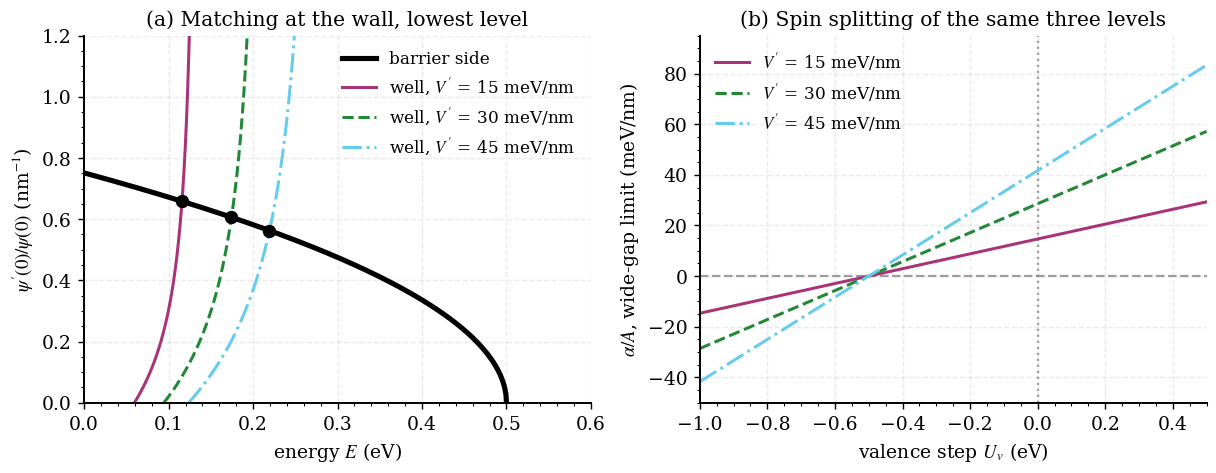

# How much of the electron is in the wall?

In a one-mass model, a uniform potential gradient $V'$ presses an electron against a flat barrier. Its normalized envelope is $\psi$, with the wall at $z=0$. The Rashba splitting is $2\alpha k$ at in-plane wave number $k$, and $A$ is a material constant. In the wide-gap limit, $\alpha/A$ is the mean slope of the valence edge, weighted by $\psi^2$. That edge lies lower in the barrier by $U_v$.

For the light-blue level, what is the probability of finding the electron inside the barrier?

- **A.** 2%
- **B.** 4%
- **C.** 7%
- **D.** 15%

## Answer: C

The valence step adds $U_v\psi(0)^2$ to the mean slope, so the gradient of the light-blue line in (b) is the density at the wall: about $125/1.5$ meV/nm per eV, or $0.083$ nm$^{-1}$. The height of the light-blue crossing in (a) is the decay rate $\kappa$ of $\psi$ in the barrier. Integrating the tail gives $\psi(0)^2/2\kappa$, about 7%.

- **A** uses the magenta line and its crossing, which belong to the weakest field.
- **B** takes the line's height at $U_v=0$ as its rise per eV, but that rise from zero takes only half an eV.
- **D** lets the density decay at rate $\kappa$; $\psi^2$ decays at $2\kappa$.